## Generation–recombination noise: from the master equation to Si:P

**Student:** I want the noise spectrum of a photoconductor. The textbook form is $4qGI/(1+\omega^2\tau^2)$, twice the shot noise of a photodiode with the same gain. Can I apply it to phosphorus-doped silicon in partial freeze-out?

**Lecturer:** Let's derive a general form first, then see what that one assumes. Here are the premises.

1. The sample holds $N$ conduction electrons. In a short time $dt$, $N$ rises by one with probability $g(N)\,dt$ and falls by one with probability $r(N)\,dt$. These rates depend on the present $N$ and not on its history.
2. There is a steady operating point $N_0$ with $g(N_0)=r(N_0)\equiv g_0$ and $r'(N_0)>g'(N_0)$. Over the range of the fluctuations, $g$ and $r$ are replaced by their tangents at $N_0$.
3. The voltage and the drift velocity are constant. An electron that leaves through one contact is replaced at the other, so transport leaves $N$ unchanged.

Conventions: $q>0$ is the elementary charge, $\omega=2\pi f$, and spectra are one-sided, so that integrating over $f$ from $0$ to $\infty$ gives the variance. $S_I$ denotes the part of the current spectrum caused by fluctuations of $N$.

**Student:** Premise 1 is a statement about single jumps. How does it become a variance?

**Lecturer:** Let $P_N$ be the probability of finding $N$ electrons. Counting jumps into and out of state $N$ gives the master equation

$$\frac{dP_N}{dt}=g(N-1)P_{N-1}+r(N+1)P_{N+1}-[g(N)+r(N)]P_N .$$

Multiply by any function $F(N)$, sum over $N$, and shift the summation index in the first two terms:

$$\frac{d\langle F\rangle}{dt}=\big\langle g(N)[F(N+1)-F(N)]+r(N)[F(N-1)-F(N)]\big\rangle .$$

Write $\Delta N=N-N_0$. Choosing $F=\Delta N$ and then $F=\Delta N^2$ gives

$$\frac{d\langle\Delta N\rangle}{dt}=\langle g-r\rangle,\qquad \frac{d\langle\Delta N^2\rangle}{dt}=\langle 2\Delta N\,(g-r)+g+r\rangle .$$

**Student:** The second equation adds $g$ and $r$, although they cancel on average.

**Lecturer:** They cancel in the mean, but the square of a jump is $+1$ in either direction. Both kinds of event therefore feed the variance. Now insert the tangents:

$$g-r=-\frac{\Delta N}{\tau},\qquad \frac1\tau=r'(N_0)-g'(N_0),\qquad g+r=2g_0+(g'+r')\Delta N .$$

The first moment obeys $d\langle\Delta N\rangle/dt=-\langle\Delta N\rangle/\tau$, so $\langle\Delta N\rangle=0$ in the steady state. The second moment equation then reads $0=-2\langle\Delta N^2\rangle/\tau+2g_0$, and hence

$$\boxed{\operatorname{var}N=g_0\tau}$$

**Student:** That gives the size of the fluctuation. A spectrum needs its timing.

**Lecturer:** Suppose $\Delta N=x$ at time zero. By premise 1 the later evolution depends on $x$ and not on how it arose, so the first-moment equation applies with this starting value. The conditional mean after a time $s>0$ is $x\,e^{-s/\tau}$. Multiply by $x$ and average over the steady distribution:

$$C(s)=\langle\Delta N(0)\Delta N(s)\rangle=\operatorname{var}N\;e^{-|s|/\tau}.$$

The absolute value follows because a stationary correlation function is even in $s$. The Wiener–Khinchin theorem for a stationary process, in the one-sided convention, gives

$$S_N=4\int_0^\infty C(s)\cos\omega s\,ds=\frac{4\operatorname{var}N\,\tau}{1+\omega^2\tau^2}.$$

**Student:** Why 4? I would have written 2.

**Lecturer:** Check the convention. With $\omega=2\pi f$,

$$\int_0^\infty\frac{4\operatorname{var}N\,\tau}{1+(2\pi f\tau)^2}\,df=4\operatorname{var}N\,\tau\cdot\frac{1}{4\tau}=\operatorname{var}N .$$

A prefactor of 2 would return half the variance.

**Student:** And the current?

**Lecturer:** For plane-parallel electrodes a distance $L$ apart, with a uniform weighting field $1/L$ between them, the Shockley–Ramo theorem assigns a current $qv/L$ to each electron drifting at velocity $v$ along the field. With the transit time $t_{tr}=L/v$, the total is $I(t)=qN(t)/t_{tr}$. From here on $I$ without an argument means the average, $I=qN_0/t_{tr}$. The fluctuation is $\delta I=(I/N_0)\,\Delta N$, so

$$\boxed{S_I=4\left(\frac{I}{N_0}\right)^2\frac{\operatorname{var}N\;\tau}{1+\omega^2\tau^2}}$$

### Where the factor of two comes from

**Student:** My formula contains a gain, and yours doesn't.

**Lecturer:** Define gain by the response to light. Let a small constant extra generation rate $\delta g$ be switched on. The mean obeys $d\langle\Delta N\rangle/dt=\delta g-\langle\Delta N\rangle/\tau$, which settles at $\tau\,\delta g$. The current rises by $q\,\delta g\,\tau/t_{tr}$, so the incremental gain is $G=\tau/t_{tr}$. Substitute $I/N_0=q/t_{tr}$ and $\operatorname{var}N=g_0\tau$:

$$S_I=\frac{4q^2G^2g_0}{1+\omega^2\tau^2}.$$

Compare a photodiode in which independent events at rate $g_0$ each deliver a charge $qG$, with a gain that does not fluctuate. Schottky's theorem gives the low-frequency spectrum $2(qG)^2g_0$. The photoconductor has twice that, because recombination events occur at the same average rate as generation events and contribute equally to $g+r=2g_0$.

**Student:** So $4qGI$ follows immediately?

**Lecturer:** One more premise is needed. Take an illumination-dominated photoconductor with linear recombination: $g=g_0$ is set by the light and independent of $N$, absorption events are independent, and $r=N/\tau$. Then $N_0=g_0\tau=\operatorname{var}N$, and $I=qN_0/t_{tr}=qGg_0$. Replacing one factor $qGg_0$ by $I$ gives

$$S_I=\frac{4qGI}{1+\omega^2\tau^2}\qquad(g\text{ constant},\ r\propto N).$$

The diode has $I=qGg_0$ too, so its low-frequency shot noise is $2qGI$. Your factor of two is right under these premises.

### Uncompensated Si:P

**Student:** Then let me try silicon. An electron finds an ionised donor and is captured. That looks linear in $N$.

**Lecturer:** Count the ionised donors. The sample has volume $V$ and $M$ phosphorus donors, with no acceptors. In a neutral sample the number of ionised donors equals $N$, because each conduction electron has left one donor behind. With a capture coefficient $C_n$,

$$r(N)=bN^2,\qquad b=\frac{C_n}{V},\qquad g(N)=a(M-N).$$

Here $a$ is the ionisation rate of one neutral donor, independent of $N$.

**Student:** The lifetime of an electron is still $1/(bN_0)$. Isn't that $\tau$?

**Lecturer:** It is the mean time to capture, $N_0/g_0=1/(bN_0)$. But $\tau$ describes how a deviation decays, and differentiating the rates gives

$$\frac1\tau=2bN_0+a .$$

An excess electron comes with an excess ionised donor, so both factors of $N^2$ grow; that is the 2. It also means one neutral donor fewer to ionise; that is the $a$.

Use the balance $a(M-N_0)=bN_0^2$ to eliminate $a$:

$$\operatorname{var}N=\frac{bN_0^2}{2bN_0+bN_0^2/(M-N_0)}=N_0\,\frac{M-N_0}{2M-N_0}.$$

**Student:** So the fluctuations are smaller than Poisson.

**Lecturer:** By more than a factor of two. The inequality $(M-N_0)/(2M-N_0)<1/2$ is equivalent to $N_0>0$. The ratio tends to $1/2$ as $N_0/M\to0$, and to zero as $N_0\to M$, where no neutral donors remain. With $I=qN_0/t_{tr}$ the spectrum becomes

$$S_I=\frac{4qGI}{1+\omega^2\tau^2}\;\frac{M-N_0}{2M-N_0}.$$

**Student:** You replaced a parabola by its tangent. I'd like to see that tested.

**Lecturer:** Take a small chain whose master equation can be solved without tangents. No probability flows below $N=0$, so in the steady state the net flow across every link vanishes: $g(N-1)P_{N-1}=r(N)P_N$. Iterating from $N=0$ gives

$$P_N\propto\left(\frac ab\right)^N\frac{M!}{(M-N)!\,(N!)^2}.$$

For a test chain with $M=$ 99 and $a/b=$ 25, summing this distribution gives a variance of 14.71. The tangent formula gives 14.67. Diagonalising the master equation of the same chain gives a slowest nonzero decay rate of 102.2 in units of $b$, against 102.6 from $2N_0+a/b$. Both pairs agree within 1 per cent.

### Numbers for a model detector

**Student:** Now give me a device.

**Lecturer:** Take a dark Si:P bar at 50 K with a donor density $N_D$ of 10¹⁵ cm$^{-3}$, length $L$ of 0.1 mm, cross-section 0.01 mm$^2$ and bias $V_b$ of 1 V. The remaining electronic parameters are assumed: a density-of-states mass $m_d$ of 1.1 electron masses, a donor ionisation energy $E_d$ of 45 meV, a capture coefficient $C_n$ of 10⁻⁶ cm$^3$/s and a mobility $\mu$ of 10000 cm$^2$/(V s). The bias is taken to leave the equilibrium ionisation and capture rates unchanged.

**Student:** You haven't given $a$.

**Lecturer:** Detailed balance fixes it. Let $n$ be the electron density and $E_F$ the Fermi level. For nondegenerate electrons,

$$n=N_c\,e^{(E_F-E_c)/k_BT},\qquad N_c=2\left(\frac{m_dk_BT}{2\pi\hbar^2}\right)^{3/2}.$$

Model the neutral donor as one level at $E_c-E_d$ with spin degeneracy 2. The ratio of neutral to ionised donors is then $2e^{(E_F-E_c+E_d)/k_BT}$. Dividing $n$ by this ratio removes the Fermi level. With $n_0=N_0/V$ ionised donors per volume,

$$\frac{n_0^2}{N_D-n_0}=n_1,\qquad n_1=\frac{N_c}{2}e^{-E_d/k_BT}.$$

The rate balance reads $a(N_D-n_0)=C_nn_0^2$, so $a=C_nn_1$. The positive root of the quadratic is

$$n_0=\frac{-n_1+\sqrt{n_1^2+4n_1N_D}}{2}.$$

Insert the values: $n_1$ is 2.87 × 10¹³ cm$^{-3}$ and $n_0$ is 1.56 × 10¹⁴ cm$^{-3}$. A fraction 0.156 of the donors is ionised: partial freeze-out. The density $n_0$ is less than a thousandth of $N_c$, consistent with the nondegenerate premise.

**Student:** And neutrality? You used it to get $N^2$.

**Lecturer:** Combine Ohm's law, charge conservation and Gauss's law for a uniform conductivity $qn_0\mu$, without diffusion. A charge density then decays with the time $\varepsilon_r\varepsilon_0/(qn_0\mu)$. For $\varepsilon_r$ use the compiled value 11.7 (Ioffe Institute, 300 K), assumed to hold at the bar's temperature. The decay time is 4.15 ps. The number relaxation time, from $1/\tau=2C_nn_0+C_nn_1$, is 2.94 ns, more than a hundred times longer. Neutrality is thus restored well within $\tau$ in this model.

The rest follows in order:

| Quantity | Formula | Value |
|---|---|---|
| Mean electron number | $N_0=n_0V$ | 1.56 × 10⁸ |
| Variance | $g_0\tau$ | 7.12 × 10⁷ |
| Variance ratio | $\operatorname{var}N/N_0$ | 0.458 |
| Transit time | $L^2/(\mu V_b)$ | 10.0 ns |
| Incremental gain | $\tau/t_{tr}$ | 0.294 |
| Mean current | $qN_0/t_{tr}$ | 2.49 mA |
| Corner frequency | $1/(2\pi\tau)$ | 54.1 MHz |
| Low-frequency spectrum | $4(I/N_0)^2\operatorname{var}N\,\tau$ | 2.15 × 10⁻²² A$^2$/Hz |

In a band of 1 Hz far below the corner, the root-mean-square noise current is 14.7 pA. At the corner frequency the spectrum has fallen to half its low-frequency value.

**Student:** What if I had used $4qGI$ anyway, with this $G$ and $I$?

**Lecturer:** You would have overestimated the spectrum by the factor $N_0/\operatorname{var}N=$ 2.18. The form $4q^2G^2g_0$ still gives the value in the table: bimolecular recombination changes the relation between $I$ and $g_0$, while generation and recombination still contribute equally to the noise.

The variance ratio $\operatorname{var}N/N_0$ falls from nearly 1/2 towards zero as the temperature rises and the donors ionise. The plot shows this ratio and the ionised fraction $n_0/N_D$ for the dark bar, with $N_D$ held at 10¹⁵ cm$^{-3}$, $E_d$ at 45 meV and $m_d$ at 1.1 electron masses. The factor $N_0/\operatorname{var}N$ by which $4qGI$ overestimates the spectrum therefore grows from about 2 in deep freeze-out to much larger values near full ionisation.

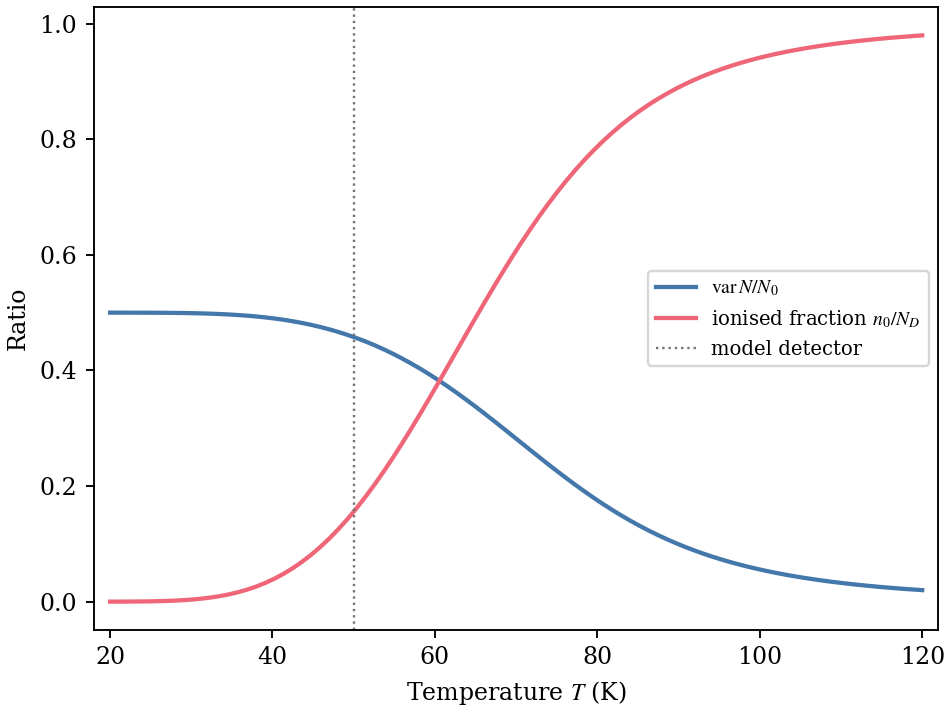

